# Exponential band tails and the ideality factor: comments in the margin

**The statement under comment.** A film has an exponential tail of traps at each band edge, with characteristic energy $E_0>kT$. Free carriers of one sign recombine with trapped carriers of the other. Then, with $q>0$ the elementary charge,

$$n_t\propto n^{kT/E_0},\qquad R\propto e^{qV/(n_{\rm id}kT)},\qquad \frac1{n_{\rm id}}=\frac12+\frac{kT}{2E_0},\qquad \frac{dV_{oc}}{d\ln\Phi}=n_{\rm id}\frac{kT}{q}.$$

Here $n$ and $n_t$ are the densities of free and trapped electrons, $R$ is the recombination rate per volume, $V_{oc}$ is the open-circuit voltage and $\Phi$ is the light intensity. The abbreviation $a=kT/E_0$ is used throughout, so $0<a<1$.

## 1. Beside "a film has an exponential tail"

The premises are these.

- Electrons move at a transport edge $E_c$ and holes at $E_v$, with $E_g=E_c-E_v$. In a quantum-dot film these are the transport levels of the film.
- Free carriers are nondegenerate, with equal effective densities of states $N_c$ at both edges:
$$n=N_c\,e^{-(E_c-E_{Fn})/kT},\qquad p=N_c\,e^{-(E_{Fp}-E_v)/kT}.$$
- The electron traps have the density of states
$$g(E)=\frac{N_t}{E_0}\,e^{-(E_c-E)/E_0},\qquad E_v<E<E_c .$$
The hole traps are the mirror image, with the same $N_t$ and $E_0$, and decay upward from $E_v$.
- An electron trap is neutral when empty, and a hole trap is neutral when it holds no hole. The film is undoped and locally neutral.
- Degeneracy factors of the traps are absorbed in the trap energies.
- The quasi-Fermi levels are flat, and the contacts add no voltage of their own, so $E_{Fn}-E_{Fp}=qV$.

## 2. Beside "trapped electrons": which Fermi level fills the traps?

An electron trap at energy $E$ exchanges carriers with both bands. Let $\gamma$ be its capture coefficient for free electrons and $\beta$ its capture coefficient for free holes, both independent of $E$. Let $f$ be its occupancy.

The emission rates follow from detailed balance at equilibrium. For holes, emission from an empty trap must balance capture by a filled one:
$$e_p(1-f_0)=\beta p_0f_0 .$$
For a common Fermi level $E_F$, $f_0/(1-f_0)=e^{(E_F-E)/kT}$. The factor $E_F$ cancels against that in $p_0$, which leaves
$$e_p=\beta p_1,\qquad p_1=N_c\,e^{-(E-E_v)/kT}.$$
In the same way $e_n=\gamma n_1$ with $n_1=N_c\,e^{-(E_c-E)/kT}$. These emission coefficients are taken to keep their equilibrium values under bias.

The steady state requires
$$\gamma n(1-f)-\gamma n_1f-\beta pf+\beta p_1(1-f)=0,$$
and therefore
$$f=\frac{\gamma n+\beta p_1}{\gamma(n+n_1)+\beta(p+p_1)} .$$

Now take the limit $\beta/\gamma\to0$ at fixed bias: an electron trap exchanges electrons with its own band much faster than it captures holes. Since $n_1/n=e^{(E-E_{Fn})/kT}$,
$$f\to\frac{n}{n+n_1}=\frac1{1+e^{(E-E_{Fn})/kT}} .$$
This is the Fermi function with the quasi-Fermi level of the free electrons. The hole traps obey the mirrored premise and are filled according to $E_{Fp}$.

## 3. Beside "$n_t\propto n^{kT/E_0}$": the integral

The density of trapped electrons is $n_t=\int g f\,dE$. Let the limits first run from $-\infty$ to $\infty$; comment 4 returns to the actual limits. With $x=(E-E_{Fn})/kT$,
$$n_t=N_t\,e^{-(E_c-E_{Fn})/E_0}\;a\int_{-\infty}^{\infty}\frac{e^{ax}}{1+e^{x}}\,dx .$$

The integrand falls as $e^{ax}$ on the left and as $e^{-(1-a)x}$ on the right. It converges on the right because $a<1$, and this is where the condition $E_0>kT$ enters.

The substitution $t=e^x$ gives a beta integral, and Euler's reflection formula evaluates it:
$$\int_0^\infty\frac{t^{a-1}}{1+t}\,dt=\Gamma(a)\Gamma(1-a)=\frac{\pi}{\sin\pi a}.$$

Define the reduced free density $y=n/N_c=e^{-(E_c-E_{Fn})/kT}$. The exponential in front of the integral is $y^a$, because division by $E_0$ is multiplication by $a$ after division by $kT$. Hence
$$n_t=N_t\,C\,y^{a},\qquad C=\frac{\pi a}{\sin\pi a}. $$

This is the power law $n_t\propto n^{kT/E_0}$ at fixed temperature. Its meaning is direct: raising $E_{Fn}$ by $kT$ multiplies the free density by $e$, but it multiplies the trapped density by $e^{a}$.

## 4. Beside the limits of that integral

The traps lie between $E_v$ and $E_c$, so the extended integral counts two pieces too many.

Above $E_c$ the Fermi function is smaller than $e^{-(E-E_{Fn})/kT}$. The surplus there is less than
$$\frac{N_t}{E_0}\,y\int_0^\infty e^{-\epsilon(1/kT-1/E_0)}\,d\epsilon=N_t\,\frac{a}{1-a}\,y .$$

Below $E_v$ the Fermi function is smaller than 1, so the surplus is less than $N_te^{-E_g/E_0}$.

Divided by $N_tCy^a$, the two bounds become
$$\delta_c=\frac{a}{(1-a)C}\,y^{1-a},\qquad \delta_v=\frac{1}{C}\,e^{-E_g/E_0}\,y^{-a}.$$
The power law thus rests on the premises $\delta_c\ll1$ and $\delta_v\ll1$. The first bound vanishes as $y\to0$ because $a<1$. The second vanishes when the Fermi level lies many $E_0$ above $E_v$.

## 5. Beside "$E_0>kT$": what happens on the other side?

For $E_0<kT$ we have $a>1$, and the extended integral diverges. The upper limit $E_c$ must then be kept. Take the gap many $E_0$ wide, so that the lower limit may be moved to $-\infty$. With $s=e^{-(E_c-E)/kT}$,
$$\frac{n_t}{N_t}=a\,y\int_0^1\frac{s^{a-1}}{s+y}\,ds\;\longrightarrow\;\frac{a}{a-1}\,y\qquad(y\to0).$$

The trapped density is now proportional to the free density, because the integral is dominated by traps near the edge. The exponent $a$ in the power law is replaced by 1. The rate $pn_t$ then varies as $np$, and the ideality factor is 1.

## 6. Beside "symmetric splitting": neutrality supplies it

The symmetry of the quasi-Fermi levels follows from the premises. Let $\eta_n=E_{Fn}-E_c$ and $\eta_p=E_v-E_{Fp}$. The total electron density is some function $F(\eta_n)$. Since the bands and tails are mirror images, the total hole density is the same function $F(\eta_p)$.

Neutrality reads
$$n+n_t=p+p_t\quad\Longrightarrow\quad F(\eta_n)=F(\eta_p).$$
Both parts of $F$ increase strictly with their argument. Hence $\eta_n=\eta_p$. The sum is $\eta_n+\eta_p=qV-E_g$, so each equals half of it:
$$E_c-E_{Fn}=E_{Fp}-E_v=\frac{E_g-qV}{2}.$$

It follows that $n=p$, $n_t=p_t$ and
$$y=e^{-(E_g-qV)/(2kT)} .$$
Each quasi-Fermi level moves by half of any change in $qV$.

## 7. Beside "$R\propto e^{qV/(n_{\rm id}kT)}$": counting the halves

There are two channels: free holes meet trapped electrons, and free electrons meet trapped holes. By the mirror symmetry both have the coefficient $\beta$ and the same rate. Recombination between two free carriers or two trapped carriers is left out of the model. Thus
$$R=\beta(pn_t+np_t)=2\beta N_cN_tC\,y^{1+a}.$$

Insert $y$:
$$R=R_{00}\exp\!\left[-\frac{E_g-qV}{kT}\,\frac{1+a}{2}\right],\qquad R_{00}=2\beta N_cN_tC .$$
Comparison with $e^{qV/(n_{\rm id}kT)}$ gives
$$\boxed{\frac1{n_{\rm id}}=\frac{1+a}{2}=\frac12+\frac{kT}{2E_0}},\qquad n_{\rm id}=\frac{2E_0}{E_0+kT}.$$

The first half comes from the free carrier, whose density follows its quasi-Fermi level with slope $1/kT$. The second term comes from the trapped carrier, whose density follows with slope $1/E_0$. The same count applies to other pairs under the same symmetric splitting:

| Recombining pair | Rate varies as | $1/n_{\rm id}$ |
|---|---|---|
| free with free | $y^2$ | $1$ |
| free with trapped | $y^{1+a}$ | $(1+a)/2$ |
| trapped with trapped | $y^{2a}$ | $a$ |

For the free-with-trapped pair, $0<a<1$ places $n_{\rm id}$ between 1 and 2. It tends to 1 as $E_0\to kT$ from above, and to 2 as $E_0/kT\to\infty$.

## 8. Beside the missing "minus one": thermal generation

At $V=0$ the rate $R$ is not zero, yet the net recombination must be. The reverse process is emission of a hole from an empty electron trap. For a trap at energy $E$, the ratio of this emission to hole capture is
$$\frac{\beta p_1(1-f)}{\beta pf}=e^{(E_{Fp}-E)/kT}\,e^{(E-E_{Fn})/kT}=e^{-qV/kT}.$$

The trap energy has cancelled. The ratio is therefore the same for every trap in the tail, and by symmetry for the other channel. The net rate is
$$U=R\left(1-e^{-qV/kT}\right).$$

The bracket carries $kT$ without an ideality factor. Differentiation gives
$$\frac{kT}{q}\,\frac{d\ln U}{dV}=\frac1{n_{\rm id}}+\frac1{e^{qV/kT}-1}.$$
The second term vanishes for $qV\gg kT$, which is the premise under which the slope of the net rate yields $n_{\rm id}$.

## 9. Beside "per e-fold of light intensity"

Let light create pairs uniformly at a rate $G$ per volume, proportional to $\Phi$. At open circuit no net current is extracted. With no recombination at the contacts, the steady state is $G=U$. For $qV_{oc}\gg kT$ this becomes $G=R$, and the logarithm gives
$$qV_{oc}=E_g-n_{\rm id}kT\,\ln\frac{R_{00}}{G}.$$

At fixed temperature $R_{00}$ and $n_{\rm id}$ are constants. Therefore
$$\frac{dV_{oc}}{d\ln\Phi}=n_{\rm id}\frac{kT}{q}=\frac1q\,\frac{2E_0\,kT}{E_0+kT}.$$
The last fraction is the harmonic mean of $E_0$ and $kT$.

The relation can be inverted. From $a=2/n_{\rm id}-1$,
$$E_0=kT\,\frac{n_{\rm id}}{2-n_{\rm id}},\qquad 1<n_{\rm id}<2 .$$
This inversion inherits all the premises, including the symmetric splitting.

## 10. Beside the symmetry again: what if the tails differ?

Give the electron tail the energy $E_n$ and the hole tail the energy $E_p$, both above $kT$. Suppose also that trapped charge dominates, so that neutrality reads $n_t=p_t$. A small change of bias then obeys
$$\frac{dE_{Fn}}{E_n}=-\frac{dE_{Fp}}{E_p},\qquad dE_{Fn}-dE_{Fp}=q\,dV .$$

The electron level takes the share $s=E_n/(E_n+E_p)$ of the change, and the hole level takes $1-s$. For free holes meeting trapped electrons,
$$\frac1{n_{\rm id}}=(1-s)+s\,\frac{kT}{E_n}=\frac{E_p+kT}{E_n+E_p}.$$
The other channel has $E_n+kT$ in the numerator. Equal tails restore the boxed result in both channels.

If doping instead fixes the free-hole density, the electron level takes the whole change, $s=1$. The first channel then has $n_{\rm id}=E_n/kT$, which exceeds 2 when $E_n>2kT$. The factor one half thus belongs to the splitting, and the factor $kT/E_0$ belongs to the tail.

## 11. Beside "much faster than it captures holes": does the exponent need this?

Let $r=\beta/\gamma$ be finite, and keep the mirror-symmetric state $n=p$, which satisfies neutrality. Drop hole emission from the electron traps, and its mirror process, as a separate premise. The occupancy of comment 2 becomes
$$f=\frac{1}{1+r+e^{x}},\qquad x=\frac{E-E_{Fn}}{kT}.$$

In the extended integral put $e^x=(1+r)t$:
$$\int_{-\infty}^\infty\frac{e^{ax}}{1+r+e^x}\,dx=(1+r)^{a-1}\,\frac{\pi}{\sin\pi a}.$$
Hole capture lowers the trapped density by the constant factor $(1+r)^{a-1}$. The power $y^a$ is unchanged, and with it the ideality factor.

## 12. Beside the result: one set of numbers

Consider a model PbS quantum-dot film at 300 K. Its parameters are assumed: tail energy $E_0=$ 50 meV, transport gap $E_g=$ 1.2 eV, $N_c=$ 10¹⁹ cm⁻³, $N_t=$ 10¹⁸ cm⁻³ and $\beta=$ 10⁻¹⁰ cm³/s. The light generates 10²¹ pairs per cm³ and second. The results below belong to this model.

**Ideality factor.** The thermal energy is $kT=$ 25.9 meV, so $a=$ 0.517. Then
$$n_{\rm id}=\frac{2}{1+a}$$
has the value 1.32.

**Voltage and densities.** The prefactor is $C=$ 1.63. The balance $G=R$ gives $y=$ 5.10 × 10⁻⁵ and $V_{oc}=$ 0.689 V. The free-electron density is 5.10 × 10¹⁴ cm⁻³, and the trapped density is 9.81 × 10¹⁵ cm⁻³.

**Premises.** The bound for the upper edge is $\delta_c=$ 0.56 per cent, and that for the lower edge is $\delta_v=$ 3.8 × 10⁻⁹. The thermal-generation term $e^{-qV_{oc}/kT}$ is 2.7 × 10⁻¹².

**Response to light.** Each e-fold of intensity raises $V_{oc}$ by 34.1 mV. A tenfold intensity raises it by
$$\Delta V_{oc}=n_{\rm id}\frac{kT}{q}\ln 10,$$
which is 78.5 mV.

**Check with the actual limits.** Integrate the occupied traps numerically from $E_v$ to $E_c$ at these two voltages, and include thermal generation. The logarithm of the ratio of the two net rates then gives an ideality factor of 1.322, against 1.318 from the closed formula.

The ideality factor $n_{\rm id}$ of the rate $R$ is plotted against the tail energy $E_0$, with $T=$ 300 K, $E_g=$ 1.2 eV and the bias $qV=E_g/2$ held fixed. One curve integrates the occupied traps from $E_v$ to $E_c$; the other joins the limiting laws, $n_{\rm id}=1$ for $E_0<kT$ and $n_{\rm id}=2E_0/(E_0+kT)$ for $E_0>kT$. The actual limits round off the kink at $E_0=kT$, and away from it the two curves nearly coincide.

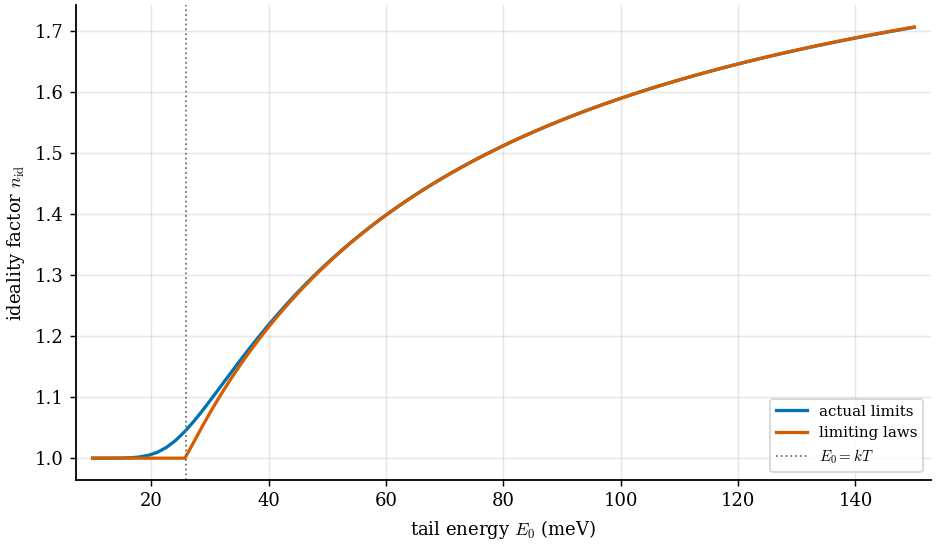

